\section*{Dose defect at a multirate interface}

When the oxide is advanced with one time step and the silicon with a shorter one, each side keeps its own account of the dopant that crosses between them. The \emph{dose defect} is the difference between the two accounts: the number of dopant atoms per unit area that the solver creates or destroys at the interface.

\subsection*{Conventions}

We work in one dimension, with oxide at $x<0$ and silicon at $x>0$. The interface and the mesh are fixed, the interface stores no dopant, and no dopant crosses the two outer boundaries. The doses $Q_o$ and $Q_s$ are the numbers of dopant atoms per unit area in the oxide and in the silicon, counted in all chemical forms. The interface flux $J$ is the number of dopant atoms that cross per unit area and time, taken positive from oxide to silicon. The continuous problem therefore obeys
\begin{equation}\label{eq:cont}
\frac{dQ_o}{dt} = -J, \qquad \frac{dQ_s}{dt} = J,
\end{equation}
and the total dose keeps its initial value $Q_{\mathrm{in}}$.

From $t_n = nh$ to $t_{n+1}$ the oxide takes one backward Euler step of length $h$. The silicon covers the same interval with $m$ equal backward Euler substeps of length $\delta = h/m$. A superscript $(n)$ marks a value at $t_n$. A subscript $j = 0, \dots, m$ marks a value at $t_n + j\delta$ inside the step under discussion, so that $J_0 = J^{(n)}$ and $J_m = J^{(n+1)}$. We take all implicit equations to be solved with zero residual and without rounding.

In one step the oxide loses a dose $A$ and the silicon gains a dose $B$. The defect of that step is
\begin{equation}\label{eq:def}
\Delta = B - A,
\end{equation}
and a positive $\Delta$ means that dopant has been created. The sum of the defects of the first $N$ steps is called $E_N$, so the total dose at $T = Nh$ is $Q_{\mathrm{in}} + E_N$.

\subsection*{Problem 1. What each side books}

On either side, species $\alpha$ has concentration $c_\alpha$, flux $F_\alpha$ in the $+x$ direction and net reaction rate $R_\alpha$:
\begin{equation}
\frac{\partial c_\alpha}{\partial t} = -\frac{\partial F_\alpha}{\partial x} + R_\alpha .
\end{equation}
One particle of the species holds $\nu_\alpha$ dopant atoms. Thus $\nu_\alpha = 0$ for a free interstitial or vacancy, $\nu_\alpha = 1$ for a single dopant atom or a dopant--defect pair, and $\nu_\alpha = p$ for a cluster of $p$ dopant atoms. The reactions conserve dopant, which means that $\sum_\alpha \nu_\alpha R_\alpha = 0$ for any set of concentrations. Discretise by finite volumes and find $A$ and $B$ when each side evaluates the interface flux at the end of its own steps.

\paragraph{Solution.}
Let cell $i$ have width $\ell_i$ and faces $i \pm 1/2$. Each interior face carries one numerical flux per species, used by both adjoining cells. A backward Euler step of length $\tau$, where $\tau$ is $h$ or $\delta$, reads
\begin{equation}\label{eq:fv}
\ell_i \left( c_{\alpha,i}^{\mathrm{new}} - c_{\alpha,i}^{\mathrm{old}} \right)
= \tau \left( F_{\alpha,i-1/2}^{\mathrm{new}} - F_{\alpha,i+1/2}^{\mathrm{new}} \right)
+ \tau \ell_i R_{\alpha,i}^{\mathrm{new}} .
\end{equation}
Multiply by $\nu_\alpha$ and sum over all species and all cells of one side. The left side becomes the change of the dose $\sum_{i,\alpha} \ell_i \nu_\alpha c_{\alpha,i}$. On the right, the reaction terms cancel within each cell, every interior face appears twice with opposite signs, and the outer face contributes nothing. What remains is the interface face, where $\sum_\alpha \nu_\alpha F_\alpha = J$.

The interface is the right face of the oxide and the left face of the silicon. One step therefore changes the dose by $-\tau J^{\mathrm{new}}$ in the oxide and by $+\tau J^{\mathrm{new}}$ in the silicon. With one step on the oxide side and $m$ on the silicon side,
\begin{equation}\label{eq:books}
A = h J_m, \qquad B = \delta \sum_{j=1}^{m} J_j .
\end{equation}
We call this \emph{separate evaluation}, and we take the two sides to agree on the value $J_m$ at their common time $t_{n+1}$. The diffusivities and the rate constants, however stiff the cluster reactions are, enter the defect through the values $J_j$ and in no other way.

\subsection*{Problem 2. A flux linear in time}

Let the flux during one step be $J(t) = J_0 + \dot J \, (t - t_n)$, with constant slope $\dot J = dJ/dt$. Find the defect of separate evaluation, its sign, and its dependence on $m$.

\paragraph{Solution.}
The sampled values are $J_j = J_0 + \dot J j \delta$. The oxide uses the last of them and loses
\begin{equation}\label{eq:Alin}
A = h J_0 + \dot J h^2 .
\end{equation}
With $\sum_{j=1}^{m} j = m(m+1)/2$, the silicon gains
\begin{equation}\label{eq:Blin}
B = m \delta J_0 + \dot J \delta^2 \, \frac{m(m+1)}{2} = h J_0 + \dot J h^2 \, \frac{m+1}{2m} .
\end{equation}
The terms in $J_0$ cancel in the difference, which leaves
\begin{equation}\label{eq:main}
\Delta = -\mu h^2 \dot J, \qquad \mu = \frac{m-1}{2m} .
\end{equation}
The dose mismatch per unit area and per step has the magnitude
\begin{equation}\label{eq:abs}
|\Delta| = h^2 \left| \frac{dJ}{dt} \right| \frac{m-1}{2m} .
\end{equation}

The factor $\mu$ measures a time lag. The mean of the silicon's sampling times is $t_n + h(m+1)/(2m)$, which is earlier by $\mu h$ than the oxide's sampling time $t_n + h$. The two sides thus use mean fluxes that differ by $\mu h \dot J$, and they apply them for a time $h$.

For $m > 1$, a falling flux ($\dot J < 0$) creates dopant and a rising flux destroys it. The defect vanishes for a constant flux and for $m = 1$. Since $\mu$ grows with $m$ towards $1/2$, adding silicon substeps at fixed $h$ makes the mismatch larger.

\subsection*{Problem 3. A curved flux and many steps}

Let $J(t)$ be a prescribed, twice continuously differentiable function with $|d^2J/dt^2| \le K$ on $0 \le t \le T$. Extend Eq.~\eqref{eq:main} to this flux with a bound on the remainder, and find the accumulated defect $E_N$.

\paragraph{Solution.}
Within one step, write $J$ as the chord through $J_0$ and $J_m$ plus a deviation $e$. The chord has slope $(J_m - J_0)/h$. The error formula of linear interpolation bounds the deviation at the substep times:
\begin{equation}
|e_j| \le \frac{K}{2} \, j (m-j) \, \delta^2 .
\end{equation}
Both expressions in Eq.~\eqref{eq:books} are linear in the flux, so the chord and the deviation can be treated one at a time. The chord contributes the defect of Eq.~\eqref{eq:main}. The deviation adds nothing to $A$, because $e_m = 0$, and adds $\eta = \delta \sum_j e_j$ to $B$. With $\sum_{j=1}^{m} j(m-j) = m(m^2-1)/6$ we obtain
\begin{equation}\label{eq:curved}
\Delta = -\mu h \, (J_m - J_0) + \eta, \qquad |\eta| \le K h^3 \, \frac{m^2-1}{12 m^2} .
\end{equation}

Now add $N = T/h$ steps. The final flux of each step is the initial flux of the next, so the first terms telescope:
\begin{equation}\label{eq:accum}
E_N = -\mu h \, [J(T) - J(0)] + \eta_N, \qquad |\eta_N| \le K T h^2 \, \frac{m^2-1}{12 m^2} .
\end{equation}
As $h \to 0$ at fixed $T$ and $m$, the ratio $E_N/h$ tends to $-\mu [J(T) - J(0)]$. For $m > 1$ and $J(T) \ne J(0)$, the accumulated defect is therefore of first order in $h$. Its leading term depends on the two end values of the flux and not on the history between them.

\subsection*{Problem 4. Sharing the summed flux}

Change the oxide step so that the defect vanishes for any values $J_j$. For the linear flux of Problem 2, find the error that remains in the transferred dose. Compare it with the error of the opposite choice, in which the silicon adopts the oxide's flux.

\paragraph{Solution.}
Set an accumulator to zero at $t_n$. After each silicon substep, add $\delta J_j$ to it, with the same $J_j$ that entered the silicon's cell equations. After $m$ substeps the accumulator holds $B$. In the oxide's Eq.~\eqref{eq:fv}, replace the dopant flux through the interface by the mean
\begin{equation}\label{eq:share}
\bar J = \frac{B}{h} = \frac{1}{m} \sum_{j=1}^{m} J_j .
\end{equation}
The summation of Problem 1 then gives $A = h \bar J = B$, and hence $\Delta = 0$. We call this the \emph{shared flux}. The argument uses no property of the numbers $J_j$, so it holds for a curved flux and for a flux that depends on the unknown concentrations.

For the linear flux, the continuous problem transfers the dose
\begin{equation}
I = \int_{t_n}^{t_{n+1}} J \, dt = h J_0 + \frac{\dot J h^2}{2} .
\end{equation}
Subtracting it from Eqs.~\eqref{eq:Alin} and \eqref{eq:Blin} gives the errors of the two ways of booking the transfer:
\begin{equation}\label{eq:errors}
h J_m - I = \frac{\dot J h^2}{2}, \qquad B - I = \frac{\dot J h^2}{2m} .
\end{equation}
The defect of Eq.~\eqref{eq:main} is the second error minus the first. With the shared flux, the silicon dose is in error by $\dot J h^2/(2m)$ after the step and the oxide dose by the opposite amount: this much dopant is on the wrong side, but the total is right.

Giving the silicon the constant flux $J_m$ in every substep also makes $A = B$. Both sides then carry the first error in Eq.~\eqref{eq:errors}, which is $m$ times the second. Sharing the summed substep flux thus conserves the dose and keeps the quadrature error of the finer time grid.

\subsection*{Problem 5. A flux that depends on the unknowns}

Give each side a single cell and a single dopant species. The cells have thicknesses $L_o$ and $L_s$ and concentrations $C_o = Q_o/L_o$ and $C_s = Q_s/L_s$. Take the interface law
\begin{equation}\label{eq:law}
J = k \left( C_o - \frac{C_s}{\sigma} \right) = a Q_o - b Q_s, \qquad
a = \frac{k}{L_o}, \quad b = \frac{k}{\sigma L_s} .
\end{equation}
Here $k > 0$ is a constant transfer coefficient, and the constant segregation coefficient $\sigma > 0$ is the ratio $C_s/C_o$ at which the flux vanishes. The silicon substeps use an oxide dose interpolated linearly between the two ends of the step, and the equations of both sides are solved together. Express $B$ through $J_0$ and $J_m$, and find the defect of separate evaluation.

\paragraph{Solution.}
Whichever rule fixes $A$, the substep equations are
\begin{equation}\label{eq:sub}
Q_{o,j} = Q_{o,0} - \frac{j}{m} A, \qquad
Q_{s,j} = Q_{s,j-1} + \delta J_j, \qquad
J_j = a Q_{o,j} - b Q_{s,j} .
\end{equation}
The flux increments $d_j = J_j - J_{j-1}$ therefore obey $d_j = -aA/m - b \delta J_j$. Subtracting two successive equations of this form eliminates $A$ and gives $d_j - d_{j-1} = -b \delta d_j$ for $j \ge 2$. The increments form a geometric sequence:
\begin{equation}\label{eq:geom}
d_j = r^{j-1} d_1, \qquad r = \frac{1}{1 + b\delta} .
\end{equation}

Next write $B - h J_m = \delta \sum_j (J_j - J_m)$. Each difference $J_j - J_m$ is minus the sum of the increments that come after substep $j$. A given increment $d_j$ appears in $j - 1$ of these differences, so
\begin{equation}\label{eq:parts}
B - h J_m = -\delta \sum_{j=1}^{m} (j-1) \, d_j .
\end{equation}
Insert Eq.~\eqref{eq:geom} and eliminate $d_1$ with $J_m - J_0 = d_1 \sum_{q=0}^{m-1} r^q$. The result is
\begin{equation}\label{eq:Bw}
B = h \, [\, w J_0 + (1-w) J_m ], \qquad
w = \frac{\sum_{q=0}^{m-1} q \, r^q}{m \sum_{q=0}^{m-1} r^q} .
\end{equation}
The ratio of the two sums is $r \, d/dr$ applied to the logarithm of the geometric sum $(1 - r^m)/(1 - r)$. It equals $r/(1-r) - m r^m/(1 - r^m)$, which gives
\begin{equation}\label{eq:w}
w = \frac{1}{bh} - \frac{1}{(1 + b\delta)^m - 1} .
\end{equation}
With separate evaluation $A = h J_m$, and the defect of the step is
\begin{equation}\label{eq:Dw}
\Delta = -w h \, (J_m - J_0) .
\end{equation}
This is Eq.~\eqref{eq:main} with the chord slope in place of $\dot J$ and $w$ in place of $\mu$.

To compare the two factors, note that $mw$ is the mean of the integers $q = 0, \dots, m-1$ with weights $r^q$. Pair each $q$ with $m - 1 - q$. Since $r < 1$, the larger member of a pair has the smaller weight, so the mean cannot exceed the midpoint $(m-1)/2$. Hence
\begin{equation}\label{eq:wbound}
0 \le w \le \mu < \tfrac{1}{2} .
\end{equation}
In the limit $bh \to 0$ we have $r \to 1$ and $w \to \mu$. The increments are then equal, the sampled flux is linear in time, and Problem 2 is recovered for any value of $ah$.

\subsection*{Problem 6. Stability and the final state}

For the model of Problem 5, find the doses after $N$ steps with separate evaluation and with the shared flux. Show that the flux decays in both schemes for every $h > 0$, and compare their final states with that of the continuous problem.

\paragraph{Solution.}
Put $\lambda = a + b$. Equations~\eqref{eq:cont} and \eqref{eq:law} give $dJ/dt = -\lambda J$, so the continuous flux is
\begin{equation}\label{eq:exp}
J(t) = J^{(0)} e^{-\lambda t} .
\end{equation}
In either discrete scheme, one step changes the flux by $J_m - J_0 = -aA - bB$, with $B$ from Eq.~\eqref{eq:Bw}. Insert $A = h J_m$ for separate evaluation and $A = B$ for the shared flux, and solve for $J_m$. In both cases $J_m = G J_0$, with the amplification factors
\begin{equation}\label{eq:G}
G_{\mathrm{sep}} = \frac{1 - w b h}{1 + ah + (1-w) b h}, \qquad
G_{\mathrm{sh}} = \frac{1 - w \lambda h}{1 + (1-w) \lambda h} .
\end{equation}
After $N$ steps the flux is $J^{(N)} = G^N J^{(0)}$. The shared flux has $E_N = 0$. For separate evaluation Eq.~\eqref{eq:Dw} telescopes to
\begin{equation}\label{eq:EN}
E_N = w h J^{(0)} \left( 1 - G_{\mathrm{sep}}^N \right) .
\end{equation}
The doses follow from the two linear relations $Q_o + Q_s = Q_{\mathrm{in}} + E_N$ and $a Q_o - b Q_s = J^{(N)}$:
\begin{equation}\label{eq:doses}
Q_o^{(N)} = \frac{b \, (Q_{\mathrm{in}} + E_N) + J^{(N)}}{\lambda}, \qquad
Q_s^{(N)} = \frac{a \, (Q_{\mathrm{in}} + E_N) - J^{(N)}}{\lambda} .
\end{equation}
The same formulas give the continuous solution if we set $E_N = 0$ and take the flux from Eq.~\eqref{eq:exp}.

In both factors of Eq.~\eqref{eq:G} the numerator is at most 1 and the denominator exceeds 1, so $G < 1$. Equation~\eqref{eq:w} shows that $wbh < 1$, and therefore $0 < G_{\mathrm{sep}} < 1$. For the shared flux, the sum of numerator and denominator is $2 + (1 - 2w) \lambda h$, which is positive by Eq.~\eqref{eq:wbound}. Hence $-1 < G_{\mathrm{sh}} < 1$, and the flux decays in both schemes for every $h > 0$. With the shared flux it keeps its sign from one full step to the next if $w \lambda h < 1$, and alternates if $w \lambda h > 1$.

As $N \to \infty$ both schemes reach $J = 0$ and thus the segregation ratio $C_s/C_o = \sigma$. The shared flux reaches the equilibrium doses of the continuous problem. Separate evaluation reaches those doses multiplied by
\begin{equation}\label{eq:final}
1 + \frac{w h J^{(0)}}{Q_{\mathrm{in}}} .
\end{equation}
A run that is stable and ends at the right segregation ratio can therefore hold the wrong amount of dopant. To detect the defect, compare $Q_o + Q_s$ with $Q_{\mathrm{in}}$.

\subsection*{Problem 7. Phosphorus crossing an oxide--silicon interface}

An oxide layer of thickness $L_o = 10\,\mathrm{nm}$ starts with a phosphorus concentration of $1.0 \times 10^{20}\,\mathrm{cm^{-3}}$. It lies on an initially undoped silicon film of thickness $L_s = 20\,\mathrm{nm}$. Use the model of Problem 5, in which each layer is assumed to be well mixed and free of clusters, with an assumed transfer coefficient $k = 0.1\,\mathrm{nm/s}$ and an assumed segregation coefficient $\sigma = 10$. All results below belong to this model. The anneal is covered by $N = 30$ oxide steps of $h = 10\,\mathrm{s}$, each with $m = 20$ silicon substeps.

\begin{enumerate}
\item[(a)] Find the defect of the first step for a linear flux with the initial value and slope of the continuous solution.
\item[(b)] Find the accumulated defect, first with the continuous flux as a prescribed function and then for the coupled scheme.
\item[(c)] Compare the final doses of the two schemes with the continuous solution.
\item[(d)] Find a step that keeps the defect of separate evaluation below $0.1\,\%$ of the initial dose for an anneal of any length.
\end{enumerate}

\paragraph{Solution.}
The initial dose is $Q_{\mathrm{in}} = 1.00 \times 10^{14}\,\mathrm{cm^{-2}}$. The rates are $a = 0.0100\,\mathrm{s^{-1}}$ and $b = 5.00 \times 10^{-4}\,\mathrm{s^{-1}}$, so that $\lambda h = 0.105$. The anneal lasts $T = 300\,\mathrm{s}$, a substep lasts $\delta = 0.50\,\mathrm{s}$, and $\mu = 0.475$.

(a) The silicon starts undoped, so the initial flux is $J^{(0)} = a Q_{\mathrm{in}} = 1.00 \times 10^{12}\,\mathrm{cm^{-2}\,s^{-1}}$. By Eq.~\eqref{eq:exp} its initial slope is $\dot J = -\lambda J^{(0)} = -1.05 \times 10^{10}\,\mathrm{cm^{-2}\,s^{-2}}$. For the linear flux with this value and slope, Eqs.~\eqref{eq:Alin} and \eqref{eq:Blin} give an oxide loss of $A = 8.950 \times 10^{12}\,\mathrm{cm^{-2}}$ and a silicon gain of $B = 9.449 \times 10^{12}\,\mathrm{cm^{-2}}$. The mismatch is
\begin{equation}
\Delta = h^2 \, |\dot J| \, \frac{m-1}{2m} = 4.99 \times 10^{11}\,\mathrm{cm^{-2}} ,
\end{equation}
or $0.499\,\%$ of the initial dose. The flux is falling, so this phosphorus is created. With the shared flux both sides book $B$ and the mismatch is zero. By Eq.~\eqref{eq:errors}, the transferred dose then falls short of the integral of the linear flux by $2.62 \times 10^{10}\,\mathrm{cm^{-2}}$.

(b) Take Eq.~\eqref{eq:exp} as the prescribed flux. Its second derivative is bounded by $K = \lambda^2 J^{(0)}$. The leading term of Eq.~\eqref{eq:accum} is
\begin{equation}
\mu h J^{(0)} \left( 1 - e^{-\lambda T} \right) = 4.55 \times 10^{12}\,\mathrm{cm^{-2}} ,
\end{equation}
and the bound on the remainder is $2.75 \times 10^{11}\,\mathrm{cm^{-2}}$.

For the coupled scheme, Eq.~\eqref{eq:w} gives $w = 0.4746$, which is $0.087\,\%$ below $\mu$, and Eq.~\eqref{eq:G} gives $G_{\mathrm{sep}} = 0.9048$. By Eq.~\eqref{eq:Dw} the first step creates $4.52 \times 10^{11}\,\mathrm{cm^{-2}}$. This is less than in (a), mainly because the chord slope of the computed flux is $0.907$ times the initial slope used there. Over the whole anneal, Eq.~\eqref{eq:EN} gives
\begin{equation}
E_N = 4.51 \times 10^{12}\,\mathrm{cm^{-2}} ,
\end{equation}
which is $4.51\,\%$ of the initial dose. If the run is continued to equilibrium, Eq.~\eqref{eq:final} leaves both layers with $4.75\,\%$ too much phosphorus.

(c) With the shared flux, $G_{\mathrm{sh}} = 0.9005$, against $e^{-\lambda h} = 0.9003$ for the continuous solution. Since $w \lambda h = 0.0498$ is below 1, the flux keeps its sign. Equation~\eqref{eq:doses} gives the following doses at time $T$, in per cent of $Q_{\mathrm{in}}$.

\begin{center}
\begin{tabular}{lrrr}
\hline
 & Oxide & Silicon & Total \\
\hline
Continuous solution & 8.84 & 91.16 & 100.00 \\
Separate evaluation & 9.71 & 94.80 & 104.51 \\
Shared flux & 8.87 & 91.13 & 100.00 \\
\hline
\end{tabular}
\end{center}

Relative to the continuous solution, the silicon dose is $4.0\,\%$ too high with separate evaluation and $0.025\,\%$ too low with the shared flux. In the shared scheme, the phosphorus missing from the silicon is still in the oxide.

The surplus created by separate evaluation levels off at $4.75\,\%$ of $Q_{\mathrm{in}}$ and ends up mostly in the silicon, whereas the small silicon error of the shared flux dies away. The figure shows the doses of Eq.~\eqref{eq:doses} minus those of the continuous solution for $h = 10\,\mathrm{s}$ and $m = 20$, drawn as smooth curves through the values at $t = Nh$ and continued past the end of the anneal. With the shared flux the oxide error, not drawn, is the opposite of the silicon error, so the total is exact at every step.

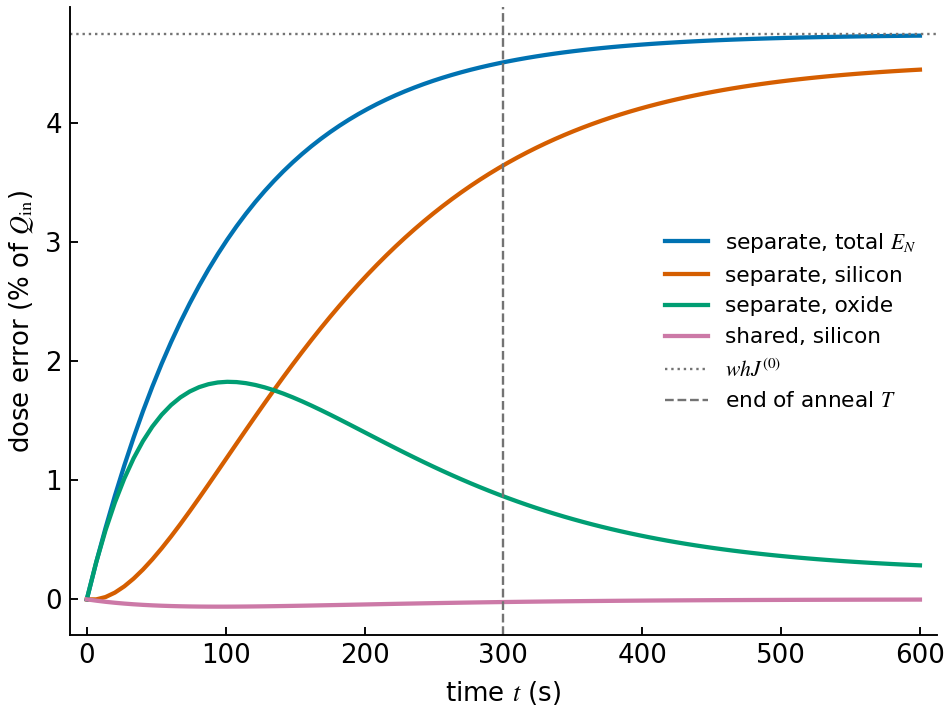

(d) Since $0 < G_{\mathrm{sep}} < 1$, $w \le \mu$ and $J^{(0)} = a Q_{\mathrm{in}}$, Eq.~\eqref{eq:EN} gives $E_N / Q_{\mathrm{in}} < \mu a h$ for every $N$. A relative tolerance $\varepsilon$ is therefore met if
\begin{equation}
h \le \frac{\varepsilon}{\mu a} .
\end{equation}
For $\varepsilon = 0.1\,\%$ and $m = 20$ this bound is $0.2105\,\mathrm{s}$, which takes $47.5$ times as many steps on both sides for the same anneal. Sharing the summed substep flux, Eq.~\eqref{eq:share}, makes the dose defect zero at the original step of $10\,\mathrm{s}$.